Dear colleague,

The uncorrected error of your $N\times N$ mesh follows from two facts: each coupler deviation turns the field in two modes, and independent deviations add in mean square. The result is

$$\varepsilon_1=\sigma\sqrt{2(N-1)},$$

the root-mean-square normalised matrix error to first order in the deviations. I derive it below and then bound the full error, with all orders kept.

## Premises and conventions

1. The mesh is lossless and has $N$ modes. A coupler with mixing angle $\theta$ acts on two neighbouring modes as
$$C(\theta)=\begin{pmatrix}\cos\theta & i\sin\theta\\ i\sin\theta&\cos\theta\end{pmatrix}=e^{i\theta\sigma_x},\qquad \sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$
The ideal 50:50 coupler has $\theta=\pi/4$. Coupler $k$ has $\theta_k=\pi/4+\delta_k$.
2. The $\delta_k$ are independent, with mean zero and variance $\sigma^2$, in radians.
3. The mesh is universal, in the triangular or rectangular layout. It has one Mach–Zehnder interferometer for each matrix entry below the diagonal, and a phase shifter on each output. Each interferometer contains two couplers.
4. "Uncorrected" means that all phases keep the values computed for ideal couplers. They do not depend on the $\delta_k$.

The error is measured by $\|\Delta U\|_F/\sqrt N$, where $\Delta U=U-U_0$, $U_0$ is the intended matrix and $\|A\|_F^2=\operatorname{tr}(A^\dagger A)$. Column $m$ of $\Delta U$ is the error in the output field for unit input in port $m$. Hence $\|\Delta U\|_F^2/N$ is the squared output-field error averaged over the input ports.

## Step 1: count the couplers

There are $N(N-1)/2$ entries below the diagonal, so the number of couplers is

$$M=2\cdot\frac{N(N-1)}2=N(N-1).$$

## Step 2: move all errors to one side

Number the couplers in the order in which light meets them. Couplers in the same column act on separate mode pairs and commute, so their relative order is free. Let $B_k$ be the ideal coupler $k$ embedded in the $N$ modes, $X_k$ the matrix $\sigma_x$ on its two modes and zero elsewhere, and $W_k$ the diagonal phase matrices between couplers. Since $C(\pi/4+\delta)=C(\pi/4)\,e^{i\delta\sigma_x}$,

$$U=W_MB_Me^{i\delta_MX_M}\cdots W_1B_1e^{i\delta_1X_1}W_0 .$$

Let $R_k$ be the ideal matrix from the input up to coupler $k$, so that $R_1=W_0$, $R_{k+1}=W_kB_kR_k$ and $R_{M+1}=U_0$. Because $R_k$ is unitary,

$$e^{i\delta_kX_k}R_k=R_k\,e^{i\delta_kG_k},\qquad G_k=R_k^\dagger X_kR_k .$$

Applying this at $k=1$, then $k=2$, and so on up to $M$, gives

$$U=U_0F,\qquad F=e^{i\delta_MG_M}\cdots e^{i\delta_1G_1}.$$

This step involves no approximation. By premise 4, the $G_k$ are fixed matrices, independent of the deviations.

## Step 3: the first-order error

Expanding each exponential to first order gives

$$\Delta U^{(1)}=iU_0\sum_k\delta_kG_k .$$

Multiplication by the unitary $U_0$ leaves the Frobenius norm unchanged, and each $G_k$ is Hermitian. Therefore

$$\|\Delta U^{(1)}\|_F^2=\sum_{j,k}\delta_j\delta_k\operatorname{tr}(G_jG_k).$$

Now average over the deviations. Premise 2 gives $\langle\delta_j\delta_k\rangle=\sigma^2$ for $j=k$ and zero otherwise, so the cross terms vanish. For the diagonal terms, $\operatorname{tr}G_k^2=\operatorname{tr}X_k^2=2$, because $\sigma_x^2$ is the $2\times2$ identity. Thus

$$\frac{\langle\|\Delta U^{(1)}\|_F^2\rangle}{N}=\frac{2M\sigma^2}{N}=2(N-1)\sigma^2 .$$

The square root is $\varepsilon_1=\sigma\sqrt{2(N-1)}$. It describes an ensemble of meshes; a single mesh has its own value, set by its own $\delta_k$. The programmed phases enter through the $G_k$, but they drop out of the average, so $\varepsilon_1$ is the same for every target matrix.

## Step 4: bound the full error

Let $\varepsilon^2=\langle\|\Delta U\|_F^2\rangle/N$, with all orders kept. I add one premise: the distribution of each $\delta_k$ is the same and symmetric about zero.

The matrix $Q_k=G_k^2$ is a projector of rank 2, and $G_k^3=G_k$. The exponential series therefore sums to

$$e^{i\delta_kG_k}=I-(1-\cos\delta_k)Q_k+i\sin\delta_k\,G_k .$$

The sine averages to zero by symmetry. With $\eta=\langle1-\cos\delta\rangle$, the mean of this factor is $D_k=I-\eta Q_k$. Independence then gives $\langle F\rangle=D_M\cdots D_1$. Since $F$ is unitary, $\|F-I\|_F^2=2N-2\operatorname{Re}\operatorname{tr}F$, and so

$$\varepsilon^2=\frac2N\operatorname{Re}\operatorname{tr}\left(I-D_M\cdots D_1\right).$$

The telescoping identity

$$I-D_M\cdots D_1=\sum_{k=1}^M(I-D_k)D_{k-1}\cdots D_1$$

turns this into

$$\varepsilon^2=\frac{2\eta}N\sum_{k=1}^M\operatorname{Re}\operatorname{tr}(Q_kD_{k-1}\cdots D_1),$$

where the product is $I$ for $k=1$.

**Upper bound.** Since $0\le\eta\le2$, no $D_k$ lengthens a vector. A trace against a rank-2 projector is a sum of two diagonal elements, so each term in the sum is at most 2. With $1-\cos\delta\le\delta^2/2$, which gives $\eta\le\sigma^2/2$,

$$\varepsilon^2\le\frac{4\eta M}{N}=4(N-1)\eta\le2(N-1)\sigma^2=\varepsilon_1^2 .$$

Thus the first-order formula never understates the full root-mean-square error under these premises.

**Lower bound.** Apply the telescoping identity again, now to $D_{k-1}\cdots D_1$:

$$\operatorname{Re}\operatorname{tr}(Q_kD_{k-1}\cdots D_1)=2-\eta\sum_{j<k}\operatorname{Re}\operatorname{tr}(Q_kQ_jD_{j-1}\cdots D_1)\ge2-2\eta(k-1).$$

Each trace on the right is at most 2 for the same reason as before. Summing over $k$, with $\sum_k(k-1)=M(M-1)/2$, yields

$$\varepsilon^2\ge4(N-1)\eta\left[1-\frac{\eta(M-1)}2\right].$$

For a Gaussian distribution, $\langle\cos\delta\rangle=e^{-\sigma^2/2}$, hence $\eta=1-e^{-\sigma^2/2}$. As $\sigma\to0$ at fixed $N$, the two bounds meet at $\varepsilon_1^2$ to leading order.

## Your 32×32 mesh

Take your thin-film lithium niobate mesh with $N=$ 32 and $\sigma=$ 0.015 rad. The premises above treat it as lossless, with coupler deviations as the sole error; no material constant of the film enters.

The cross-coupled power fraction of one coupler is $\sin^2(\pi/4+\delta)=\tfrac12(1+\sin2\delta)$, which is $\tfrac12+\delta$ to first order. Your $\sigma$ therefore corresponds to an rms splitting deviation of 1.5 percentage points per coupler.

The mesh has 496 interferometers and $M=$ 992 couplers. The first-order result is

$$\varepsilon_1=\sigma\sqrt{2(N-1)},\quad\text{with the value}$$

0.1181, or 11.8 % of the norm of the intended matrix, since $\|U_0\|_F=\sqrt N$. The mean squared output-field error per unit input power, averaged over the ports, is 0.0140 to the same order.

For Gaussian deviations, the bounds of Step 4 place the full root-mean-square error between 0.1148 and 0.1181, whatever matrix you program.

How tightly do the bounds fix the full error if the couplers are better or worse than yours? The plot shows both bounds against $\sigma$ for $N=$ 32 and Gaussian deviations, with your $\sigma=$ 0.015 rad marked; the full root-mean-square error lies between the two curves. The gap is narrow at your value and widens as $\sigma$ grows, because the lower bound falls away from the straight line $\varepsilon_1$.

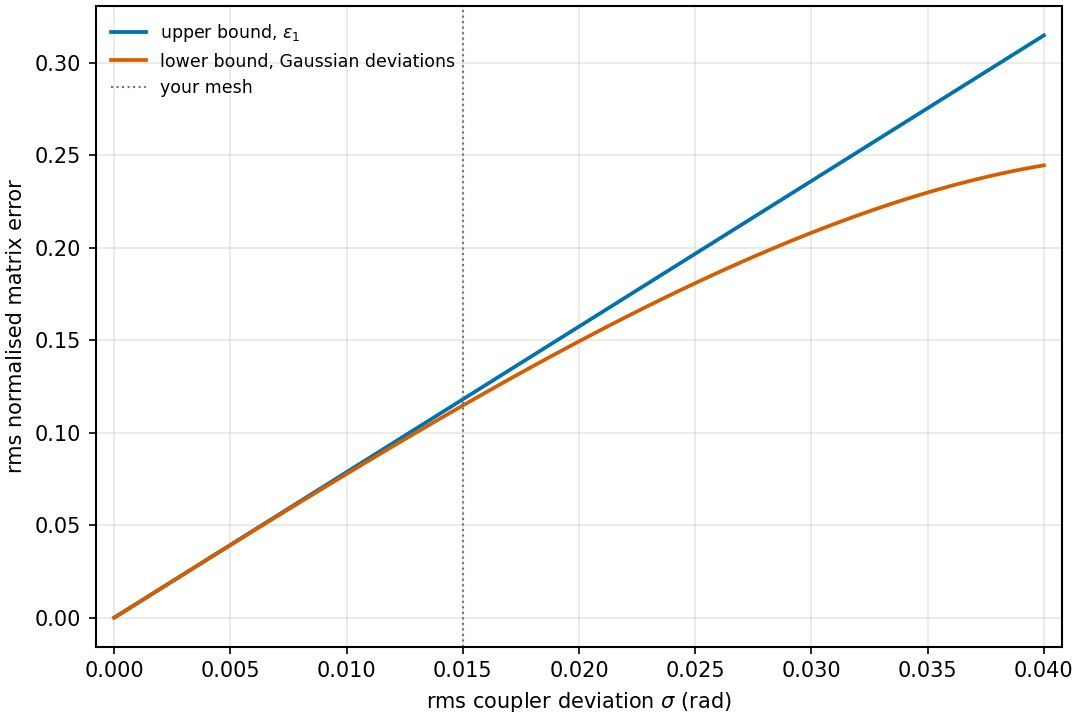

